## Low-frequency noise of a hemispherical amorphous dome

The amorphous dome of a mushroom cell is modelled as the half-shell $r_0<r<r_1$ above an insulating plane. The heater contact is the hemisphere $r=r_0$ and the crystalline surroundings are the contact at $r=r_1$. Local fluctuations of the resistivity make the resistance $R$ of the dome fluctuate. The aim is its relative noise spectrum $S_R(f)/R^2$.

### Premises and conventions

1. Both contacts are equipotentials without resistance or noise of their own. No current crosses the insulating plane.
2. Conduction is ohmic and quasi-static: at each instant $\mathbf E=-\nabla\varphi=\rho'\mathbf J$ and $\nabla\cdot\mathbf J=0$.
3. The local resistivity is $\rho'=\rho\,(1+\eta)$, with a uniform, constant mean $\rho$ and a fluctuation $\eta(\mathbf r,t)$ of zero mean. Terms of second order in $\eta$ are dropped.
4. The dome is divided into cells of volume $v_i$. Within a cell $\eta=\eta_i(t)$ is uniform, and different cells are statistically independent.
5. In a frequency band $f_a\le f\le f_b$ each cell has the spectrum
$$S_{\eta_i}(f)=\frac{C}{f\,v_i}.$$

Spectra are one-sided: for a stationary quantity $X$ of zero mean,
$$S_X(f)=2\int_{-\infty}^{\infty}\langle X(t)X(t+\tau)\rangle\cos(2\pi f\tau)\,d\tau ,$$
and the variance contributed by a band is the integral of $S_X$ over its positive frequencies. Since $\eta$ is a pure number, $S_{\eta_i}$ has the dimension of $1/f$, and $C$ is therefore a volume. The quantity $C/f$ is a relative noise density multiplied by volume.

### Step 1: how a local fluctuation changes the resistance

Let $\mathbf J_0,\mathbf E_0,V_0$ describe the dome with uniform resistivity $\rho$, and $\mathbf J',\mathbf E',V'$ the dome with resistivity $\rho'$. Both carry the same total current $I$ from the inner to the outer contact. Set the outer contact to zero potential. Because $\nabla\cdot\mathbf J_0=0$,
$$\int \mathbf E'\cdot\mathbf J_0\,dV=-\int\nabla\cdot(\varphi'\mathbf J_0)\,dV=-\oint\varphi'\,\mathbf J_0\cdot\mathbf n\,dA=V'I .$$
The last equality holds for three reasons:

- The plane contributes nothing, since $\mathbf J_0\cdot\mathbf n=0$ there.
- The outer contact contributes nothing, since $\varphi'=0$ there.
- At the inner contact $\varphi'=V'$, and the outward normal of the dome points against the current, so that $\int\mathbf J_0\cdot\mathbf n\,dA=-I$.

Exchanging the roles of the two states gives $\int\mathbf E_0\cdot\mathbf J'\,dV=V_0I$. Subtract the two relations and insert $\mathbf E'=\rho(1+\eta)\mathbf J'$ and $\mathbf E_0=\rho\mathbf J_0$:
$$(V'-V_0)\,I=\int\rho\,\eta\;\mathbf J'\cdot\mathbf J_0\,dV .$$
Division by $I^2$ gives the change of resistance. The integrand already contains one factor $\eta$, so to first order $\mathbf J'$ may be replaced by $\mathbf J_0$. With $j=|\mathbf J_0|/I$,
$$\boxed{\;\delta R=\rho\int\eta\,j^2\,dV\;}\tag{1}$$
The unperturbed resistance follows from $V_0I=\int\mathbf E_0\cdot\mathbf J_0\,dV$:
$$R=\rho\int j^2\,dV .\tag{2}$$

A case with redistribution of current tests (1). Let $\eta$ be constant in a sector that fills a fraction $w$ of the solid angle of the dome and runs from contact to contact, and zero elsewhere. The potential still depends on $r$ alone, so the two sectors conduct in parallel:
$$\frac{R'}{R}=\frac{1}{(1-w)+w/(1+\eta)},\qquad \frac{R'-R}{R}=\frac{w\,\eta}{1+(1-w)\,\eta}.$$
To first order this is $w\eta$. Equation (1) gives the same value, because the sector contains the fraction $w$ of $\int j^2\,dV$.

### Step 2: adding the independent cells

Let $\langle j^2\rangle_i$ be the average of $j^2$ over cell $i$. Equation (1) becomes
$$\delta R=\rho\sum_i\eta_i\,v_i\,\langle j^2\rangle_i .$$
The cells are independent and have zero mean, so the cross terms vanish from the correlation function of $\delta R$ and the spectra add with squared weights:
$$S_R=\rho^2\sum_i v_i^2\,\langle j^2\rangle_i^2\,\frac{C}{f\,v_i}
=\frac{\rho^2C}{f}\sum_i v_i\,\langle j^2\rangle_i^2 .\tag{3}$$
For cells small compared with the distance over which $j$ varies, the sum is a Riemann sum and becomes $\int j^4\,dV$. Dividing by the square of (2) gives
$$\frac{S_R}{R^2}=\frac{C}{f\,V_{\rm eff}},\qquad
V_{\rm eff}=\frac{\left(\int j^2\,dV\right)^2}{\int j^4\,dV}.\tag{4}$$

The mean resistivity has cancelled. The Cauchy–Schwarz inequality, applied to the functions $j^2$ and $1$, gives $\left(\int j^2\,dV\right)^2\le V\int j^4\,dV$. Hence $V_{\rm eff}\le V$, where $V$ is the geometric volume, with equality for uniform current density. Crowding of the current raises the relative noise above that of a uniformly loaded body of the same volume and the same $C$.

The cells must meet two conditions together. Their linear size must be small compared with $r_0$, so that the sum may be replaced by the integral. Their fluctuation must also be small, so that (1) applies. The variance of $\eta_i$ in the band is
$$\int_{f_a}^{f_b}\frac{C}{f\,v_i}\,df=\frac{C}{v_i}\ln\frac{f_b}{f_a},$$
so the second condition is $C\ln(f_b/f_a)\ll v_i$.

### Step 3: the radial current

For uniform $\rho$ the potential obeys Laplace's equation. A potential of the form $A+B/r$ satisfies it, meets both contact conditions, and has no component of its gradient normal to the insulating plane. By uniqueness it is the solution, and the current is radial. The same current $I$ crosses each hemisphere of area $2\pi r^2$, so
$$j(r)=\frac{1}{2\pi r^2},\qquad dV=2\pi r^2\,dr .$$
The two integrals are
$$\int j^2\,dV=\int_{r_0}^{r_1}\frac{dr}{2\pi r^2}=\frac{1}{2\pi}\left(\frac1{r_0}-\frac1{r_1}\right),$$
$$\int j^4\,dV=\int_{r_0}^{r_1}\frac{dr}{(2\pi)^3r^6}=\frac{1}{5\,(2\pi)^3}\left(\frac1{r_0^5}-\frac1{r_1^5}\right).$$
In the ratio $\int j^4\,dV/\left(\int j^2\,dV\right)^2$ the prefactor is $(2\pi)^2/[5(2\pi)^3]=1/(10\pi)$. Equation (4) therefore gives
$$\boxed{\;\frac{S_R}{R^2}=\frac{C}{10\pi f}\;\frac{r_0^{-5}-r_1^{-5}}{\left(r_0^{-1}-r_1^{-1}\right)^2}\;}\tag{5}$$

At constant current $\delta V/V=\delta R/R$, and at constant voltage $\delta I/I=-\delta R/R$ to first order. Equation (5) is thus also the relative voltage noise in the first case and the relative current noise in the second.

### Step 4: limits and dependence on size

Write $u=r_0/r_1$, with $0<u<1$. Since $1-u^5=(1-u)(1+u+u^2+u^3+u^4)$,
$$\frac{S_R}{R^2}=\frac{C}{10\pi f\,r_0^3}\;g(u),\qquad
g(u)=\frac{1+u+u^2+u^3+u^4}{1-u}.\tag{6}$$

**Large dome.** For $r_1\to\infty$ at fixed $r_0$, $u\to0$ and $g\to1$, so that
$$\frac{S_R}{R^2}\to\frac{C}{10\pi f\,r_0^3}.$$
The numerator of $g$ increases with $u$ and its denominator decreases, so $g$ increases with $u$. As the dome grows at fixed $r_0$, the relative noise falls towards this limit from above. It does not fall to zero, although the volume of the dome grows without bound.

**Thin shell.** For $r_1\to r_0$, $g\to5/(1-u)$ and $V_{\rm eff}\to2\pi r_0^2(r_1-r_0)$. This is the volume of the shell, as (4) requires when the current density becomes uniform.

The relative noise of the dome levels off towards its large-dome limit as $r_1/r_0$ grows, whereas that of a uniformly loaded body with the same volume $V$ and the same $C$ keeps falling; towards the thin shell the two curves merge. Both are plotted in units of the limit $C/(10\pi f\,r_0^3)$, with $r_0$, $C$ and $f$ held fixed.

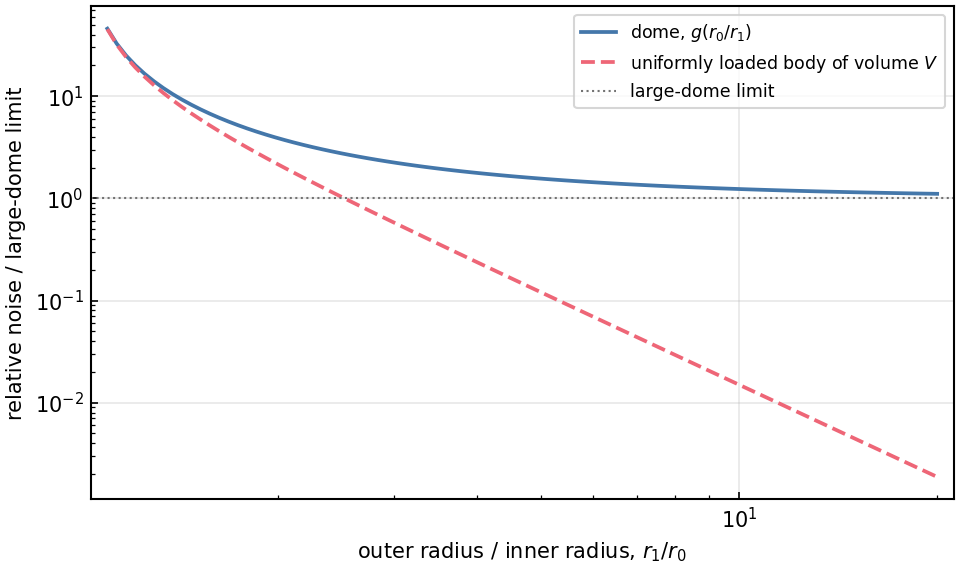

**Scaling.** At fixed $r_1/r_0$ and fixed $C$, the relative noise varies as $r_0^{-3}$. Halving both radii multiplies it by 8.

**Location of the source.** The part of the dome between $r_0$ and $r$ contributes to $S_R$ the fraction
$$\frac{r_0^{-5}-r^{-5}}{r_0^{-5}-r_1^{-5}} .$$
Half of the noise arises inside the radius $r_S$, and half of the resistance inside the radius $r_R$, where
$$r_S^{-5}=\tfrac12\left(r_0^{-5}+r_1^{-5}\right),\qquad r_R^{-1}=\tfrac12\left(r_0^{-1}+r_1^{-1}\right).\tag{7}$$

### Numerical illustration: a model Ge₂Sb₂Te₅ mushroom cell

Take $r_0=$ 10 nm and $r_1=$ 30 nm, with an assumed noise parameter $C=$ 0.01 nm³. The band runs from $f_a=$ 1 Hz to $f_b=$ 1000 Hz. The noise values below belong to this model, since they rest on the assumed $C$.

Equation (6) gives $g=$ 2.24, so the relative noise is 2.24 times its large-dome limit. The other results are:

| Quantity | Value |
|---|---|
| Geometric volume $V=\tfrac{2\pi}{3}(r_1^3-r_0^3)$ | 5.45 × 10⁴ nm³ |
| Effective volume $V_{\rm eff}$ | 1.40 × 10⁴ nm³ |
| $S_R/R^2$ at 10 Hz | 7.13 × 10⁻⁸ Hz⁻¹ |
| Large-dome limit at 10 Hz | 3.18 × 10⁻⁸ Hz⁻¹ |
| Half-noise radius $r_S$ | 11.5 nm |
| Half-resistance radius $r_R$ | 15 nm |

Integration of (5) over the band gives the relative rms fluctuation of the resistance:
$$\frac{\delta R_{\rm rms}}{R}=\sqrt{\frac{C}{V_{\rm eff}}\ln\frac{f_b}{f_a}} .$$
Its value is 0.222 %.

The two conditions on the cells can be tested for an assumed cell size $a=$ 2 nm. A cell of volume $a^3$ has a relative rms fluctuation $\sqrt{(C/a^3)\ln(f_b/f_a)}$ of 9.29 %, which is below one tenth. For the other condition, let the cell boundaries include the hemispheres $s_k=r_0+ka$, with each cell a sector of one shell. Because $j$ depends on $r$ alone, the sum in (3) is then independent of the angular division. Its ratio to the integral is
$$Q=\frac{15}{r_0^{-5}-r_1^{-5}}\sum_{k=0}^{N-1}\frac{\left(s_k^{-1}-s_{k+1}^{-1}\right)^2}{s_{k+1}^3-s_k^3},\qquad N=\frac{r_1-r_0}{a}.$$
Here $Q=$ 0.964. Cells of this size thus change $S_R/R^2$ at 10 Hz from the tabulated value to 6.87 × 10⁻⁸ Hz⁻¹.